Dear colleague,

Two relaxation times on a ring of four sites fix the diffusion coefficient of an adatom whose jump lengths are geometrically distributed. I solve that ring for you in closed form, compare it with the infinite row, and give numbers for a one-dimensional model of a Na atom moving along a close-packed direction of Cu(100).

The premises are these. A single atom occupies equivalent sites $x=ja$, where $j$ is an integer and $a$ is the site spacing. It starts jumps at a constant total rate $G$, which counts both directions together. The jumps take no time, each is independent of the earlier ones, and each goes left or right with probability $1/2$. At every site that it reaches, the atom flies on with probability $p$ and stops with probability $1-p$, where $0\le p<1$. A jump over $n$ sites consists of $n-1$ passages and one stop, so its probability is
\begin{equation}
w_n=(1-p)\,p^{\,n-1},\qquad n=1,2,3,\dots
\label{eq:law}
\end{equation}
I define $D$ by $\langle x^2\rangle=2Dt$ for an atom that is at $x=0$ at time $t=0$. The general statement to be recovered is
\begin{equation}
D=\frac{Ga^2}{2}\,\frac{1+p}{(1-p)^2}.
\label{eq:D}
\end{equation}
The second factor is the enhancement over nearest-neighbour hopping, $p=0$, at the same total rate.

To build the small model, label the sites $0,1,2,3,0,1,\dots$ and record the label of the occupied site, that is, $j$ modulo 4. The jump probabilities do not depend on the starting site, so the label is itself a Markov process, on a ring of four sites. No jump is discarded: a long one winds round the ring. The probability that a jump has one of the lengths $r,r+4,r+8,\dots$ is a geometric series,
\begin{equation}
q_r=\sum_{l=0}^{\infty}w_{r+4l}=\frac{(1-p)\,p^{\,r-1}}{1-p^4}=\frac{p^{\,r-1}}{(1+p)(1+p^2)},\qquad r=1,2,3,4.
\end{equation}
The label advances by one after a jump to the right of class $r=1$ or a jump to the left of class $r=3$. It advances by two after a jump of class $r=2$ in either direction. The rate $u$ to each neighbouring label and the rate $v$ to the opposite label are therefore
\begin{equation}
u=\frac{G}{2}(q_1+q_3)=\frac{G}{2(1+p)},\qquad
v=Gq_2=\frac{Gp}{(1+p)(1+p^2)}.
\label{eq:uv}
\end{equation}
Jumps of class $r=4$ leave the label unchanged, and $2u+v+Gq_4=G$ accounts for the total rate.

The column $\mathbf P$ of the four occupation probabilities $P_0,\dots,P_3$ obeys the master equation
\begin{equation}
\frac{d\mathbf P}{dt}=-M\mathbf P,\qquad
M=\begin{pmatrix}
2u+v&-u&-v&-u\\
-u&2u+v&-u&-v\\
-v&-u&2u+v&-u\\
-u&-v&-u&2u+v
\end{pmatrix}.
\end{equation}
The uniform vector $(1,1,1,1)$ has eigenvalue zero and gives the equilibrium state. The vectors $(1,0,-1,0)$ and $(0,1,0,-1)$ are waves of period $4a$ and share an eigenvalue $\Gamma_1$. The vector $(1,-1,1,-1)$ is a wave of period $2a$, with eigenvalue $\Gamma_2$. Multiplying each by $M$ gives
\begin{equation}
\Gamma_1=2u+2v=\frac{G(1+p)}{1+p^2},\qquad
\Gamma_2=4u=\frac{2G}{1+p}.
\label{eq:rates}
\end{equation}
For an atom that starts on label 0, the expansion in these four vectors yields
\begin{equation}
\begin{aligned}
P_0&=\tfrac14+\tfrac12e^{-\Gamma_1t}+\tfrac14e^{-\Gamma_2t},\\
P_1=P_3&=\tfrac14-\tfrac14e^{-\Gamma_2t},\\
P_2&=\tfrac14-\tfrac12e^{-\Gamma_1t}+\tfrac14e^{-\Gamma_2t}.
\end{aligned}
\label{eq:P}
\end{equation}
You can see the long jumps in the filling of the opposite site. For $p>0$ a single jump reaches it, and $P_2$ starts as $vt$. For $p=0$ two jumps are needed, and $P_2$ starts as $G^2t^2/4$.

Now take the relaxation times $\tau_1=1/\Gamma_1$ and $\tau_2=1/\Gamma_2$. Their difference is
\begin{equation}
\tau_1-\tau_2=\frac{2(1+p^2)-(1+p)^2}{2G(1+p)}=\frac{(1-p)^2}{2G(1+p)},
\end{equation}
and so
\begin{equation}
\frac{a^2}{4(\tau_1-\tau_2)}=\frac{Ga^2}{2}\,\frac{1+p}{(1-p)^2}.
\label{eq:ring}
\end{equation}
The right side is that of Eq.~\eqref{eq:D}, for every $p$ in the allowed range. On the ring, the enhancement of diffusion appears as the closing of the gap between the two times. The same two times also give $p$ and $G$ separately. With the abbreviation $s=(1-p)/(1+p)$, Eq.~\eqref{eq:rates} gives $\tau_1/\tau_2=1+s^2$, and hence
\begin{equation}
s=\sqrt{\frac{\tau_1}{\tau_2}-1},\qquad
p=\frac{1-s}{1+s},\qquad
G=\frac{1}{(1+s)\,\tau_2}.
\label{eq:invert}
\end{equation}
The ratio $\tau_1/\tau_2$ equals 2 for nearest-neighbour hopping and falls towards 1 as $p\to1$. A ratio outside this interval is incompatible with the premises.

To show that the combination in Eq.~\eqref{eq:ring} is the diffusion coefficient, I turn to the infinite row. Let $k$ be a wave number along the row and $\theta=ka$, and define the intermediate scattering function of the atom as $F(\theta,t)=\langle e^{i\theta j}\rangle$. Each jump multiplies this average by $\phi(\theta)=\sum_n w_n\cos n\theta$, because the sines cancel between left and right. The number $m$ of jumps up to time $t$ has a Poisson distribution with mean $Gt$. Therefore
\begin{equation}
F(\theta,t)=\sum_{m=0}^{\infty}e^{-Gt}\frac{(Gt\phi)^m}{m!}=e^{-\Gamma(\theta)t},\qquad
\Gamma(\theta)=G\sum_{n=1}^{\infty}w_n(1-\cos n\theta).
\label{eq:F}
\end{equation}
The mean square displacement is $-a^2\,\partial^2F/\partial\theta^2$ at $\theta=0$, which equals $Ga^2t\sum_n n^2w_n$. For any distribution of lengths with a finite second moment we thus have
\begin{equation}
D=\frac{Ga^2}{2}\sum_{n=1}^{\infty}n^2w_n.
\label{eq:moment}
\end{equation}
For the law \eqref{eq:law}, two differentiations of the geometric series give
\begin{equation}
\sum_{n=1}^{\infty}n^2w_n=(1-p)\frac{d}{dp}\left(p\,\frac{d}{dp}\,\frac{1}{1-p}\right)=\frac{1+p}{(1-p)^2},
\end{equation}
which proves Eq.~\eqref{eq:D}.

The reason why four sites suffice lies in the form of $\Gamma(\theta)$. For geometric jumps $\phi$ is the real part of $(1-p)e^{i\theta}/(1-pe^{i\theta})$, so that
\begin{equation}
\Gamma(\theta)=\frac{G(1+p)(1-\cos\theta)}{1-2p\cos\theta+p^2}.
\label{eq:Gamma}
\end{equation}
The functions $e^{i\pi j/2}$ and $e^{i\pi j}$ depend on $j$ through its label alone. The ring rates must then be rates of the infinite row, and Eq.~\eqref{eq:Gamma} does give $\Gamma(\pi/2)=\Gamma_1$ and $\Gamma(\pi)=\Gamma_2$. Write the denominator as $(1-p)^2+2p(1-\cos\theta)$ and take the reciprocal. For $0<\theta\le\pi$ the relaxation time $\tau=1/\Gamma$ is
\begin{equation}
\tau(\theta)=\frac{a^2}{2D}\,\frac{1}{1-\cos\theta}+\frac{2p}{G(1+p)}.
\label{eq:line}
\end{equation}
If you plot $\tau$ against $1/(1-\cos\theta)$, the model gives a straight line of slope $a^2/(2D)$. Two points determine that slope, and no limit of long wavelength has to be taken. The ring supplies the points with abscissae $1$ and $1/2$. The constant term cancels in their difference, leaving $\tau_1-\tau_2=a^2/(4D)$, which is Eq.~\eqref{eq:ring}.

No smaller ring will do when $G$ and $p$ are both unknown. By the same argument as for four sites, a ring of $N$ sites has the rates $\Gamma(2\pi l/N)$ with $l=0,\dots,N-1$. One site has no relaxation. Two sites have the single nonzero rate $\Gamma(\pi)$. Three sites have one distinct nonzero rate as well, since $\Gamma(2\pi/3)=\Gamma(4\pi/3)$. Eliminating $G$ from Eq.~\eqref{eq:D} in favour of the available rate gives, for two and three sites respectively,
\begin{equation}
D=a^2\,\Gamma(\pi)\,\frac{(1+p)^2}{4(1-p)^2},\qquad
D=a^2\,\Gamma(2\pi/3)\,\frac{1+p+p^2}{3(1-p)^2}.
\end{equation}
At a fixed value of that rate the occupations of the ring are the same for all $p$, while $D$ grows without bound as $p\to1$. Four is thus the smallest number of sites whose occupations determine $D$.

For the numbers I assume a spacing $a=0.25$~nm, a total rate $G=10$~ns$^{-1}$ and a passage probability $p=0.4$. All three are assumed parameters, so what follows describes the model and is no statement about real Na on Cu(100). Equation~\eqref{eq:uv} gives $u=3.57$~ns$^{-1}$ and $v=2.46$~ns$^{-1}$. At $t=20$~ps, Eq.~\eqref{eq:P} puts the atom on the opposite site with probability 0.0451, against 0.00821 for nearest-neighbour hopping at the same $G$. The relaxation times are $\tau_1=82.86$~ps and $\tau_2=70.00$~ps, and on the infinite row they belong to the wave numbers 6.28~nm$^{-1}$ and 12.6~nm$^{-1}$.

From these two times Eq.~\eqref{eq:ring} gives $D=1.215$~nm$^2$/ns, and the general formula \eqref{eq:D} gives $1.215$~nm$^2$/ns. This is 3.89 times the nearest-neighbour value of $0.3125$~nm$^2$/ns. Jumps over a single spacing make up 60\% of all jumps, but their share of the sum in Eq.~\eqref{eq:moment} is $(1-p)^3/(1+p)$, or 15\%. The table repeats the comparison for several chosen values of $p$ at the same $a$ and $G$, with $D$ in nm$^2$/ns.

\begin{center}
\begin{tabular}{cccccc}
\hline
$p$ & $\tau_1$ (ps) & $\tau_2$ (ps) & $D$, ring & $D$, infinite row & enhancement\\
\hline
0 & 100.00 & 50.00 & 0.3125 & 0.3125 & 1\\
0.2 & 86.67 & 60.00 & 0.5859 & 0.5859 & 1.875\\
0.4 & 82.86 & 70.00 & 1.215 & 1.215 & 3.889\\
0.6 & 85.00 & 80.00 & 3.125 & 3.125 & 10.00\\
0.8 & 91.11 & 90.00 & 14.06 & 14.06 & 45.00\\
\hline
\end{tabular}
\end{center}

Suppose you had one rate and interpreted it as nearest-neighbour hopping, for which $\Gamma=2D(1-\cos\theta)/a^2$. By Eq.~\eqref{eq:Gamma} the apparent coefficient $D_{\mathrm{app}}$ would satisfy
\begin{equation}
\frac{D_{\mathrm{app}}}{D}=\frac{(1-p)^2}{(1-p)^2+2p(1-\cos\theta)},
\end{equation}
which is below 1 for $p>0$ and $0<\theta\le\pi$. With $p=0.4$ you would recover 31\% of $D$ at $\theta=\pi/2$ and 18\% at $\theta=\pi$.

The ring formula rests on the geometric law, and the two times alone cannot confirm that law. For any distribution of lengths, with the other premises kept, they fix $u=\Gamma_2/4$ and $v=\Gamma_1/2-\Gamma_2/4$. Jumps of odd length, for which $n^2\ge1$, occur at the total rate $2u$. Jumps of length $2,6,10,\dots$, for which $n^2\ge4$, occur at the total rate $v$. Equation~\eqref{eq:moment} then gives a lower bound,
\begin{equation}
D\ge a^2(u+2v)=a^2\left(\Gamma_1-\frac{\Gamma_2}{4}\right).
\label{eq:bound}
\end{equation}
The bound is reached by an atom that makes single jumps at rate $2u$, double jumps at rate $v$, and no others. With the values of $u$ and $v$ above, that atom has the same ring occupations at all times as the geometric one, yet its diffusion coefficient is $0.531$~nm$^2$/ns instead of $1.22$~nm$^2$/ns.

A third wave number separates these two cases. At $\theta=\pi/3$ the abscissa in Eq.~\eqref{eq:line} is 2, so the geometric law requires
\begin{equation}
\tau(\pi/3)=3\tau_1-2\tau_2,
\label{eq:check}
\end{equation}
a relation with no adjustable parameter. In the model this time is 109~ps, at $k=4.19$~nm$^{-1}$. For the atom with single and double jumps, Eq.~\eqref{eq:F} gives $\Gamma(\pi/3)=u+3v/2$, and the time is longer, 138~ps.

The relaxation time $\tau$ of both atoms is plotted against $1/(1-\cos\theta)$, for the same ring rates $u=3.57$~ns$^{-1}$ and $v=2.46$~ns$^{-1}$. The geometric law with $p=0.4$ gives the straight line of Eq.~\eqref{eq:line}, of slope $a^2/(2D)$, while single and double jumps give a curve that meets it at the abscissae $1/2$ and $1$, the only two that the ring supplies. You can see the two separate at longer wavelengths, where $\theta=\pi/3$ tells them apart.

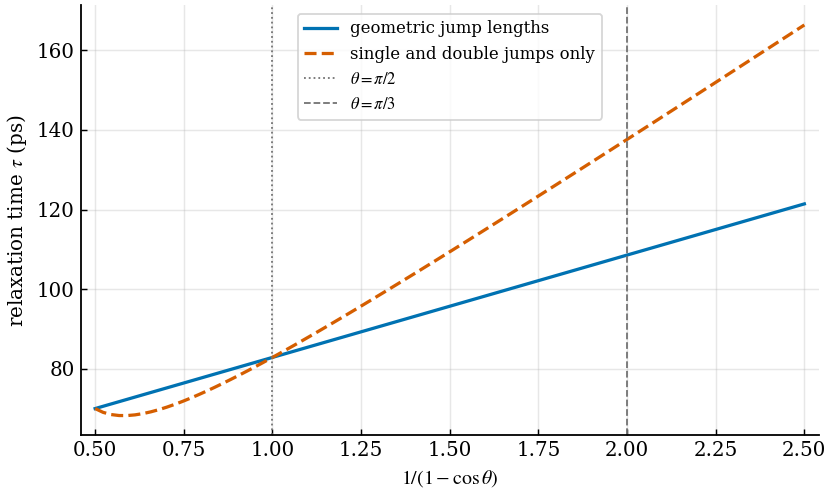

Because $D$ comes from a difference of two times, their uncertainties are amplified. Let your values of $\tau_1$ and $\tau_2$ have independent errors with the same relative standard deviation $\epsilon$, and let $a$ be known. To first order in $\epsilon$, Eq.~\eqref{eq:ring} gives a standard deviation $\sigma_D$ with
\begin{equation}
\frac{\sigma_D}{D}=\epsilon\,\frac{\sqrt{\tau_1^2+\tau_2^2}}{\tau_1-\tau_2}
=\epsilon\,\sqrt{1+\frac{2}{s^2}+\frac{2}{s^4}}.
\end{equation}
The amplification grows with $p$, since $s$ falls. For $p=0.4$ and an assumed $\epsilon$ of 1\%, the relative uncertainty of $D$ is 8.4\%. If your three times satisfy Eq.~\eqref{eq:check} and you adopt the geometric law, you can take the slope of Eq.~\eqref{eq:line} from the two outer points instead:
\begin{equation}
D=\frac{3a^2}{4\,[\tau(\pi/3)-\tau_2]}.
\end{equation}
The same propagation of errors, with $\tau(\pi/3)$ in place of $\tau_1$, then gives the smaller uncertainty of 3.3\% for the same $\epsilon$.